DEEP VIA ETCHING WITH MIXED DIAMETERS: PROBLEMS AND SOLUTIONS

Conventions

A cylindrical via has diameter d, radius a = d/2 and present depth h. The coordinate z runs from the mouth, z = 0, to the bottom, z = h. A flux is a number of neutrals per unit area and time, averaged over the cross-section. Γ₊ is the flux towards the bottom, Γ₋ the flux towards the mouth, and J = Γ₊ − Γ₋ the net flux. A buried etch stop lies at depth H. R₀ is the etch rate at zero depth.

Premises

(A) Neutrals collide with the via walls and not with each other. The sidewalls are vertical, consume no neutrals, and send each one back with a cosine distribution of directions.
(B) The mouth receives a cosine-distributed flux Γ₀ from the plasma. Γ₀ is constant in time and the same for all vias.
(C) The bottom is flat. It consumes a striking neutral with constant probability S, where 0 < S ≤ 1, and sends the others back with a cosine distribution.
(D) Each consumed neutral removes a fixed volume ω of silicon. The supply of ions does not limit the rate.
(E) The neutral flow is steady at each depth reached by the etch.
(F) The flux relations derived in Problem 1 for the interior of a long tube are applied from z = 0 to z = h.

PROBLEM 1. Flux in a long tube

Let w(z) be the flux leaving the sidewall at height z. Take a long tube far from its ends, with w linear in z and slope w′. Show that this profile is steady, and find Γ₊, Γ₋ and J.

Solution

Steadiness. A wall point at z receives neutrals from wall points at z + ζ and z − ζ with equal weight, by mirror symmetry. For a linear profile the two contributions average to w(z). The wall therefore receives the flux it emits, as premise (A) requires.

Ray tracing. Consider neutrals that cross the section at z in a direction with polar angle θ from the +z axis and azimuth φ. Traced backwards, their path meets the wall after a distance ρ measured within the plane of the section. The axial displacement along this path is ρ cot θ, so they left the wall at height z − ρ cot θ.

A wall that emits the flux w with a cosine distribution sends out w/π per unit solid angle and per unit area normal to the ray. This quantity is unchanged along a ray without collisions. The flux towards the bottom is therefore

Γ₊ = ⟨ ∫dφ ∫ (1/π) [w(z) − w′ρ cot θ] cos θ sin θ dθ ⟩, with 0 < θ < π/2,

where ⟨ ⟩ is the average over the cross-section.

The first term gives (1/π) · 2π · (1/2) · w = w. In the second term the polar integral is

∫ cos²θ dθ = π/4, from 0 to π/2.

Average of ρ. Fix φ and divide the circular section into parallel chords at offset y from the centre. A chord has length ℓ = 2√(a² − y²). The distance to one of its ends, integrated along the chord, is ℓ²/2. Hence

⟨ρ⟩ = (1/(πa²)) ∫ 2(a² − y²) dy = (1/(πa²)) · 8a³/3 = 8a/(3π), with −a < y < a.

Integration over φ multiplies this by 2π and gives 16a/3 = 8d/3. The second term of Γ₊ is then −(w′/π)(π/4)(8d/3) = −(2d/3)w′.

For directions towards the mouth, cot θ changes sign, and so does the slope term. The results are

Γ₊ = w − (2d/3)w′
Γ₋ = w + (2d/3)w′
J = −(4d/3)w′.

Equivalently, Γ₊ = w + J/2 and Γ₋ = w − J/2.

PROBLEM 2. Transmission of a tube of finite length

A tube of length h receives Γ₀ at its mouth. No neutrals enter at the far end. Find the transmission probability K = J/Γ₀ and its limits for short and long tubes.

Solution

The sidewalls consume nothing, so J is independent of z in the steady state. By Problem 1 the slope w′ is then constant, and

J = (4d/(3h)) [w(0) − w(h)].

The end conditions are

mouth: Γ₊(0) = w(0) + J/2 = Γ₀
far end: Γ₋(h) = w(h) − J/2 = 0.

They give w(0) − w(h) = Γ₀ − J. Insertion yields

J = (4d/(3h)) (Γ₀ − J).

Solving for J gives

K = 1/(1 + 3h/(4d)).

For h → 0 the transmission tends to 1. For h/d → ∞ it approaches 4d/(3h), so the transmission probability of a long tube is proportional to its diameter and inversely proportional to its length.

PROBLEM 3. Neutral supply to a reacting bottom

The far end is now closed by the via bottom of premise (C). Let B be the flux that strikes it.

(a) Find B from the end conditions.
(b) Confirm the result by counting successive visits of a neutral to the bottom.

Solution

(a) At the bottom, Γ₊(h) = B and Γ₋(h) = (1 − S)B. Their difference is J = SB. Their mean is

w(h) = (1 − S/2)B.

At the mouth, w(0) = Γ₀ − J/2 = Γ₀ − SB/2. Subtraction gives w(0) − w(h) = Γ₀ − B. The relation for J from Problem 2 becomes

SB = (4d/(3h)) (Γ₀ − B).

Hence

B = Γ₀/(1 + 3Sh/(4d)).

(b) Neutrals from the plasma reach the bottom for the first time with flux KΓ₀. After a visit, a neutral leaves the bottom unreacted with probability 1 − S. By mirror symmetry of the tube it then escapes through the mouth with probability K, and otherwise comes back to the bottom with probability 1 − K. Each visit therefore leads to a further one with probability (1 − S)(1 − K). The geometric series over all visits is

B = KΓ₀ Σ [(1 − S)(1 − K)]ⁿ = KΓ₀/(K + S − KS), with n = 0, 1, 2, …

Division of numerator and denominator by K gives

B = Γ₀/[1 + S(1/K − 1)].

With 1/K − 1 = 3h/(4d) from Problem 2, this is the result of part (a).

The product 3Sh/(4d) measures the starvation of the bottom. It contains S because a bottom that consumes few neutrals draws a small net flux, and a small net flux needs a small difference in supply between mouth and bottom.

PROBLEM 4. Etch rate against depth

(a) Find the etch rate R(h).
(b) At what depth has the rate fallen to half of R₀?

Solution

(a) By premise (D), R = ωSB. At h = 0 the striking flux is Γ₀, so

R₀ = ωSΓ₀.

With B from Problem 3,

R(h) = R₀/(1 + 3Sh/(4d)).

R₀ is the same for all diameters, because ω, S and Γ₀ are the same. At any depth h > 0 the narrower via etches more slowly.

(b) The denominator equals 2 when 3Sh/(4d) = 1. The half-rate depth is

h½ = 4d/(3S).

It is proportional to the diameter. Two vias of different diameter have the same rate when they have the same aspect ratio h/d.

PROBLEM 5. Time to a depth, and depth at a time

(a) Find the time t(H) that a via needs to reach the stop.
(b) Find the depth h(t) before the stop is reached.

Solution

(a) From dh/dt = R(h),

t(H) = ∫ dh/R(h) = (1/R₀) ∫ [1 + 3Sh/(4d)] dh, from 0 to H.

The integral gives

t(H) = H/R₀ + 3SH²/(8R₀d).

The first term is the time at the undiminished rate R₀. The second term is the delay caused by neutral transport. It grows as the square of the depth and falls as the inverse of the diameter.

The factor 8 in the delay term comes from the factor 4 in R(h) and the factor 1/2 from the integration of h. Use of the final rate R(H) for the whole depth would double the delay term.

(b) The same integral taken to the depth h gives the quadratic equation

(3S/(8d)) h² + h − R₀t = 0.

Its positive root is

h(t) = (4d/(3S)) [√(1 + 3SR₀t/(2d)) − 1].

At t = 0 this gives h = 0, as required.

PROBLEM 6. The forced overetch

Vias of diameters d₁ < d₂ are etched in the same run, start together and end on the same stop at depth H. The run must continue until both have reached the stop. The overetch of a via is the time between its arrival at the stop and the end of the run.

(a) Find the minimum overetch of the wide via.
(b) How does it depend on S if Γ₀ and ω are held fixed?
(c) Extend the result to a set of many diameters.

Solution

(a) The term H/R₀ is common to both vias and cancels in the difference of arrival times:

Δt = t₁ − t₂ = (3SH²/(8R₀)) (1/d₁ − 1/d₂).

Since d₁ < d₂, this is positive: the narrow via arrives last. The run can end no earlier than t₁, and the wide via has been open to its stop since t₂. Its overetch is therefore at least Δt, with equality when the run ends at t₁.

(b) R₀ itself contains S. With R₀ = ωSΓ₀,

Δt = (3H²/(8ωΓ₀)) (1/d₁ − 1/d₂).

S has cancelled. At fixed Γ₀ and ω, a larger S shortens the common time H/R₀ = H/(ωSΓ₀) and leaves the overetch in seconds unchanged. Since t₂ falls while Δt stays the same, the overetch as a fraction of t₂ rises. A larger flux Γ₀ shortens t₁, t₂ and Δt by the same factor.

(c) The via with the smallest diameter, dₘ, arrives last. A via of diameter dᵢ then has the minimum overetch

Δtᵢ = (3SH²/(8R₀)) (1/dₘ − 1/dᵢ).

As dᵢ grows without limit, this approaches 3SH²/(8R₀dₘ) from below. That value bounds the minimum overetch of every via in the set. It is also the transport delay of the narrowest via.

PROBLEM 7. S and R₀ from one interrupted run

A trial run with the same conditions is interrupted at time T, before any via reaches the stop. The depths are h₁ in the via of diameter d₁ and h₂ in the via of diameter d₂, with d₁ < d₂. Find S and R₀.

Solution

Problem 5 gives two equations with the same left-hand side:

R₀T = h₁ + 3Sh₁²/(8d₁)
R₀T = h₂ + 3Sh₂²/(8d₂).

Subtraction removes R₀T:

h₂ − h₁ = (3S/8) (h₁²/d₁ − h₂²/d₂).

Hence

S = 8(h₂ − h₁)/[3(h₁²/d₁ − h₂²/d₂)].

Either of the first two equations then gives R₀, for example

R₀ = [h₂ + 3Sh₂²/(8d₂)]/T.

The readings fit the model if h₂ > h₁, if h₁²/d₁ > h₂²/d₂, and if the resulting S does not exceed 1. The first two conditions make S positive. The third is required because S is a probability.

PROBLEM 8. Smallest diameter for a permitted overetch

The wide via, of diameter d₂, may be overetched for no longer than τ. Find the smallest diameter d₁ that may share the run with it.

Solution

The condition Δt ≤ τ reads

(3SH²/(8R₀)) (1/d₁ − 1/d₂) ≤ τ.

Solving for 1/d₁ gives

1/d₁ ≤ 1/d₂ + 8R₀τ/(3SH²).

The smallest permitted diameter is therefore

d₁,min = 1/[1/d₂ + 8R₀τ/(3SH²)].

For τ = 0 it equals d₂: without overetch, all diameters must be equal. For τ > 0 it is smaller than d₂. At fixed τ it rises with H, so a deeper stop narrows the permitted spread of diameters.

PROBLEM 9. Two via sizes through a silicon cap wafer

Vias with diameters of 20 µm and 100 µm are etched together through a silicon cap wafer 300 µm thick, down to a buried stop at its lower face. In a trial run under the same conditions, interrupted after 900 s, the exercise gives depths of 120 µm in the narrow via and 160 µm in the wide one. Premises (A) to (F) hold.

(a) Find S and R₀.
(b) Find both arrival times and the minimum overetch of the wide via.
(c) How deep is the narrow via when the wide one reaches the stop? Use this depth for a second calculation of the overetch.
(d) The exposed stop in the wide via is removed at an assumed constant rate of 0.4 nm/s. What initial stop thickness is used up during the minimum overetch?
(e) The overetch of the wide via is to be limited to 600 s. What is the smallest diameter that may accompany it?

Solution

(a) With d₁ = 20 µm and d₂ = 100 µm, the two quotients in Problem 7 are

h₁²/d₁ = 720 µm
h₂²/d₂ = 256 µm.

The depth difference is 40 µm. These values give

S = 0.230
R₀ = 0.202 µm/s.

S lies between 0 and 1, so the readings meet the conditions of Problem 7. Both values are parameters of the model fitted to the stated depths.

(b) The time at the undiminished rate is H/R₀ = 1483.0 s. The transport delays 3SH²/(8R₀d) are

narrow via: 1917.6 s
wide via: 383.5 s.

The arrival times follow by addition:

narrow via: t₁ = 3400.6 s
wide via: t₂ = 1866.5 s.

The minimum overetch of the wide via is

Δt = (3SH²/(8R₀)) (1/d₁ − 1/d₂) = 1534.1 s.

This is 0.822 times the arrival time of the wide via itself.

The subtraction of the arrival times in part (b) is drawn here as depth against time for the 20 µm and 100 µm vias, with S = 0.230 and R₀ = 0.202 µm/s held fixed. Each curve follows h(t) from Problem 5(b) up to the stop at 300 µm and stays at that depth afterwards. The wide via reaches the stop at t₂ while the narrow one is still well above it, and the interval from t₂ to t₁ is the minimum overetch Δt.

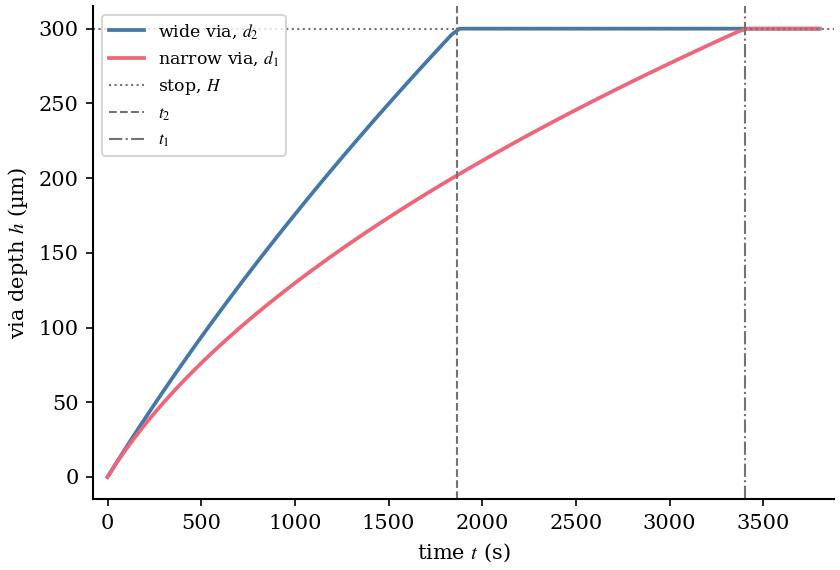

(c) Problem 5(b) with d = d₁ and t = t₂ gives the depth of the narrow via at that moment:

h* = 201.9 µm.

The remaining silicon is H − h* = 98.1 µm thick. The rate in the narrow via falls from

R(h*) = 0.0738 µm/s to R(H) = 0.0564 µm/s

while this layer is removed. By Problem 4, 1/R is linear in h. Its average over the layer is therefore the mean of its two end values, and

Δt = (H − h*) · ½ [1/R(h*) + 1/R(H)] = 1534.1 s.

This agrees with part (b). Division of the remaining thickness by R(h*) alone would give 1329.0 s, which is too short because the rate continues to fall.

(d) The stop loses the thickness

0.4 nm/s × Δt = 614 nm.

The stop must be thicker than this if some of it is to remain under the wide via when the narrow via arrives. The value rests on the assumed removal rate.

(e) Problem 8 with τ = 600 s gives

d₁,min = 39.0 µm.

This exceeds the narrow diameter of 20 µm. The given pair therefore cannot meet the limit in a common run under these conditions. The limit is met if the narrow vias are widened to at least d₁,min.

Final result for the given pair: the wide via reaches the stop after 1866.5 s and must then remain in the etch for at least another 1534.1 s.